# Recalescence fraction and hypercooling limit of an undercooled melt film

When a crystal grows in a melt below its melting point, the released latent heat warms the film. This reheating is called **recalescence**. The **hypercooling limit** is the smallest undercooling at which the whole melt can solidify without giving off heat.

## Problem

A molten germanium film of thickness $d$ = 50 nm lies on a substrate held at $T_\mathrm{sub}$ = 300 K. It has been quenched to $\Delta T$ = 300 K below its melting point when the crystal nucleates. Describe it as a model film with the following assumed parameters. All numerical results belong to this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Melting point | $T_m$ | 1200 K |
| Molar latent heat at $T_m$ | $H$ | 37 kJ/mol |
| Molar heat capacity of both phases | $c$ | 28 J/(mol K) |
| Molar volume of both phases | $v$ | 13 cm³/mol |
| Thermal conductance to the substrate, per area | $G$ | 1.0 × 10⁶ W/(m² K) |
| Duration of recalescence (part 4) | $t_r$ | 5 ns |

The pressure is constant, the film temperature $T$ is uniform, $c$ is independent of temperature, and interface energies are omitted. Recalescence is adiabatic in parts 1 to 3.

1. What fraction of the film solidifies during recalescence?
2. What is the hypercooling limit, and can the model melt reach it?
3. How much heat must then leave to complete solidification, and how long does this take at the heat flux $G(T-T_\mathrm{sub})$?
4. How does the fraction change if this flux also flows during recalescence?

## Solution

### Enthalpy balance

Let $f$ be the solid mole fraction, and measure molar enthalpy and entropy from the solid at $T_m$. The solid has enthalpy $c(T-T_m)$ and entropy $c\ln(T/T_m)$. The liquid lies higher by $H$ in enthalpy and, because the two Gibbs energies are equal at $T_m$, by $H/T_m$ in entropy. For the two-phase film,

$$h=(1-f)H+c(T-T_m),\qquad s=(1-f)\frac{H}{T_m}+c\ln\frac{T}{T_m}. \tag{1}$$

The film starts with $f=0$ at $T_0=T_m-\Delta T$ = 900 K, so its initial enthalpy is $H-c\Delta T$. At constant pressure, the first law says that $h$ falls by the heat $q$ given off per mole. Hence

$$fH=c\,(T-T_0)+q. \tag{2}$$

### 1. Recalescence fraction

For $q=0$, equation (2) gives $T=T_0+fH/c$. Inserting this into the entropy and differentiating,

$$\frac{ds}{df}=H\left(\frac1T-\frac1{T_m}\right),\qquad \frac{d^2s}{df^2}=-\frac{H^2}{cT^2}<0.$$

The entropy rises with $f$ while $T<T_m$ and has its maximum at $T=T_m$. By the second law, adiabatic growth ends there, provided that liquid remains. Setting $T=T_m$ in equation (2) gives

$$\boxed{f^*=\frac{c\,\Delta T}{H}}\qquad\text{for } c\,\Delta T\le H. \tag{3}$$

With the data,

$c\,\Delta T$ = 28 J/(mol K) × 300 K = 8.40 kJ/mol,

$f^*$ = (8.40 kJ/mol)/(37 kJ/mol) = **0.227**.

Most of the film is therefore still liquid when it returns to the melting point.

The maximum of each entropy curve marks where the film reaches $T_m$ and adiabatic growth stops, since further freezing would lower the entropy. The curves show $s(f)-s(0)$ from equation (1) along $T=T_0+fH/c$, for three undercoolings with the model's $T_m$, $H$ and $c$. The maximum moves in proportion to the undercooling, from $f^*$ = 0.227 at $\Delta T$ = 300 K to 0.454 at 600 K.

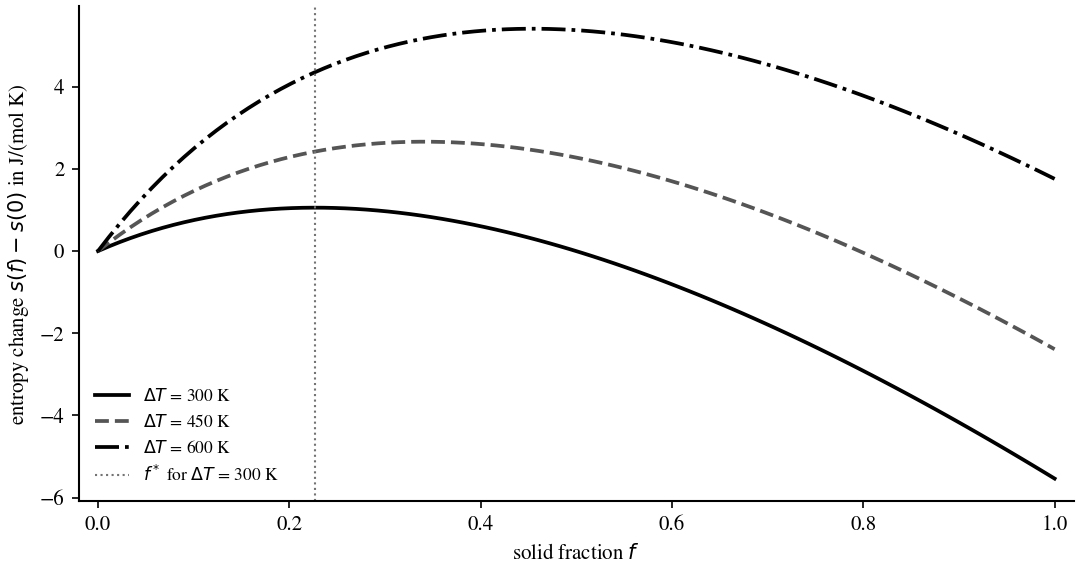

### 2. Hypercooling limit

Equation (3) reaches $f^*=1$ at

$$\boxed{\Delta T_\mathrm{hyp}=\frac{H}{c}}. \tag{4}$$

For a larger undercooling, the entropy rises all the way to $f=1$. The film then ends fully solid at $T=T_m-(\Delta T-\Delta T_\mathrm{hyp})$, below the melting point. Complete adiabatic solidification thus requires $\Delta T\ge H/c$. Here

$\Delta T_\mathrm{hyp}$ = (37 kJ/mol)/(28 J/(mol K)) = **1321 K**.

Since $T_0>0$ implies $\Delta T<T_m$, the limit can be reached only if $H/c<T_m$, that is, if the entropy of fusion $H/T_m$ is less than $c$. The model has $H/T_m$ = 30.8 J/(mol K), which exceeds $c$. This melt cannot be hypercooled: at any undercooling, $f^*$ stays below $cT_m/H$ = 0.908.

### 3. Heat to be removed

Let the remaining liquid freeze at $T_m$. Equation (2) with $f=1$ and $T=T_m$ gives

$q=H-c\,\Delta T$ = 28.6 kJ/mol.

The amount of material per area is

$n=d/v$ = (50 nm)/(13 cm³/mol) = 0.00385 mol/m²,

so the heat per area is $Q=nq$ = **110 J/m²**. On this temperature plateau the flux is constant, $J=G(T_m-T_\mathrm{sub})$ = 9.00 × 10⁸ W/m². The plateau lasts

$t_p=Q/J$ = (110 J/m²)/(9.00 × 10⁸ W/m²) = **122 ns**.

### 4. Heat loss during recalescence

Suppose the film warms from $T_0$ to $T_m$ in the time $t_r$, staying between these temperatures. It gives off

$$q=\frac{G}{n}\int_0^{t_r}\left(T-T_\mathrm{sub}\right)dt.$$

By equation (2), the solid fraction on reaching $T_m$ is $f=f^*+q/H$. Bounding the integrand by its values at $T_0$ and $T_m$ yields

$$\frac{G\,(T_0-T_\mathrm{sub})\,t_r}{nH}\le f-f^*\le\frac{G\,(T_m-T_\mathrm{sub})\,t_r}{nH}. \tag{5}$$

The numerators are 3 J/m² and 4.50 J/m², and $nH$ = 142 J/m². The solid fraction therefore lies between **0.248** and **0.259**. For a substrate colder than $T_0$, the adiabatic value $f^*$ = 0.227 is a lower bound on the fraction that has solidified when the film regains its melting point.